Width and spacing for greatest unrepeated bandwidth density

[What is held fixed] Parallel lines have length L, width w, spacing s, thickness t and resistivity ρ. A grounded plane lies a gap H above them and another a gap H below. The insulator has absolute permittivity ε, both neighbours of a line count as grounded, and every facing pair of surfaces is a parallel-plate capacitor. Then

R = ρL/(wt), C = εL(2t/s + 2w/H).

Each line carries K/(RC) bits per unit time, K being a fixed pure number. The bandwidth density is B = K/[RC(w + s)]. The quantities ρ, ε, K and L do not depend on w, s, t or H. All limits below are limits of these formulas.

[The product RC] Multiply R by C before optimising:

RC = 2ρεL² [1/(ws) + 1/(tH)].

Thickness and gap enter through their product alone.

[What dimensions settle, and what they do not] Since ρε is a time, BρεL²/K is a length. Its maximum over w and s is therefore a length G(t, H), with G(λt, λH) = λG(t, H). Dimensions alone still allow any function of H/t. The product form removes that freedom: replacing t by λt and H by H/λ leaves G unchanged. Choosing λ = √(H/t) makes both arguments equal to

a = √(tH),

so G = a G(1, 1). One pure number remains to be found.

[The number, and why the maximum is global] Put w = ax and s = ay. Then

B = Bmax · 4/(x + 1/x + y + 1/y), Bmax = Ka/(8ρεL²).

Because x + 1/x = 2 + (√x − 1/√x)², each pair is at least 2, with equality at 1. Hence w = s = √(tH) is the single maximum, and G(1, 1) = 1/8. There the side and plane capacitances are equal, each 2εL√(t/H).

[How flat the top is] With x = exp(u) and y = exp(v),

B/Bmax = 2/(cosh u + cosh v) = 1 − (u² + v²)/4 + fourth-order terms.

Errors in width and spacing cost equally, and to this order they do not interact.

[Width small or large, spacing fixed] Let q = y + 1/y. Then

x → 0: B/Bmax = 4x(1 − qx + …)
x → ∞: B/Bmax = (4/x)(1 − q/x + …)

A narrow line loses through resistance. A wide one loses through pitch, since its RC tends to a constant. If q ≫ 1, a plateau separates these regimes:

B/Bmax = (4/q)[1 − (x + 1/x)/q + …], for 1/q ≪ x ≪ q.

Its crossovers, where the leading forms meet, are x = 1/q and x = q. For s = a there is q = 2, and the two outer forms meet at x = 1. Exchanging x and y gives the same regimes for spacing.

The plot below shows B/Bmax against x = w/a for spacings fixed at s = a, 10a and 100a, with the leading outer forms 4x and 4/x drawn up to their meeting point. Every curve peaks at x = 1 and approaches the same two outer forms, while a spacing further above a lowers the peak and broadens it into the plateau.

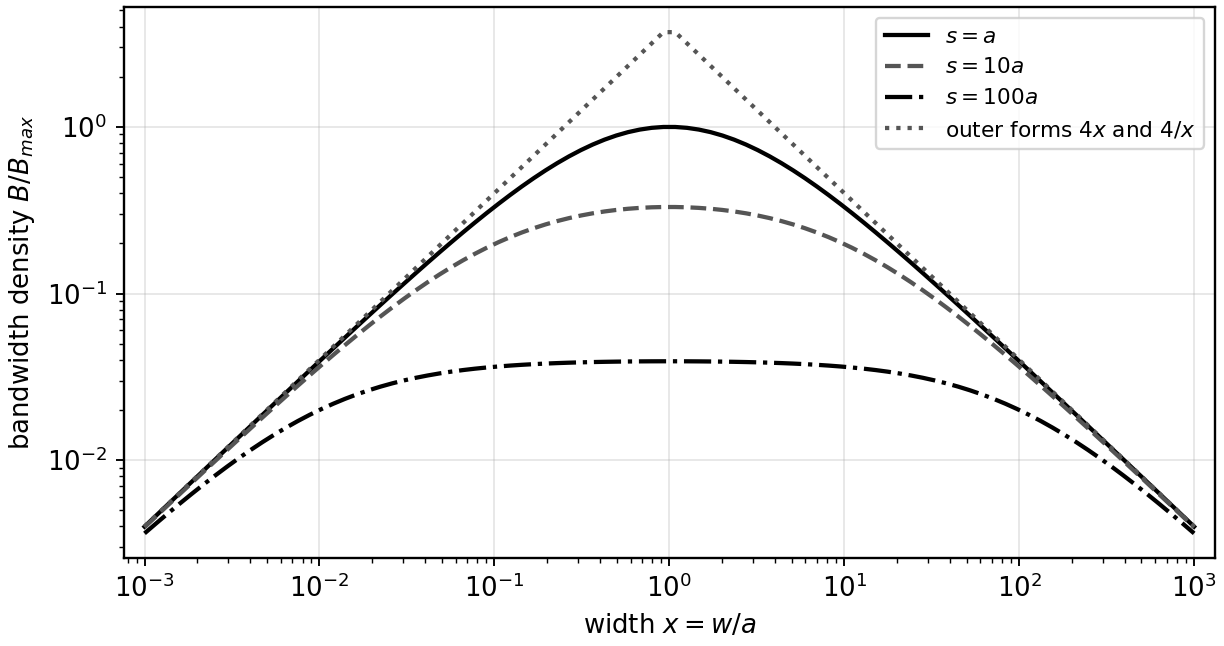

[Pitch small or large] At fixed pitch w + s, B grows with the product ws, so the equal split is best. With w = s = ax,

B/Bmax = 2x/(1 + x²)
x → 0: 2x(1 − x² + …)
x → ∞: (2/x)(1 − 1/x² + …)

The leading forms cross at x = 1. Half of Bmax is reached at x = 2 − √3 and x = 2 + √3.

[Thickness and gap small or large] Keep w and s fixed and let p = tH/(ws). Then

B = Bsat · p/(1 + p), Bsat = Kws/[2ρεL²(w + s)].

For small p the factor is p(1 − p + …); for large p it is 1 − 1/p + …. The crossover is tH = ws, where B is half of Bsat. Extra thickness thus saturates in a fixed layout. If w and s are optimised again, B grows as √t without saturation. The same holds for H.

[Parameters without a crossover] B is proportional to K, 1/ρ, 1/ε and 1/L² over their whole positive range. Scaling w, s, t and H by λ at fixed L multiplies B by λ; scaling L as well multiplies it by 1/λ.

[Numbers for a model copper global layer] Given t = 1 µm and H = 0.8 µm, the optimum is w = s = 0.894 µm, a pitch of 1.79 µm. Equal width and spacing give half of Bmax at 0.240 µm and 3.34 µm.

Assume ρ = 2 × 10⁻⁸ Ω m, relative permittivity 3, L = 5 mm and K = 1. The model then gives RC = 66.4 ps, 15.1 Gbit/s per line and Bmax = 8.42 Gbit/s per µm of pitch.

For an assumed tighter layout, w = s = 0.3 µm, the full formula gives B/Bmax = 0.603. The leading small-pitch form gives 0.671, and its first correction brings this to 0.595. At this width and spacing the thickness crossover is t = ws/H = 0.113 µm, and the given thickness yields 89.9 % of Bsat.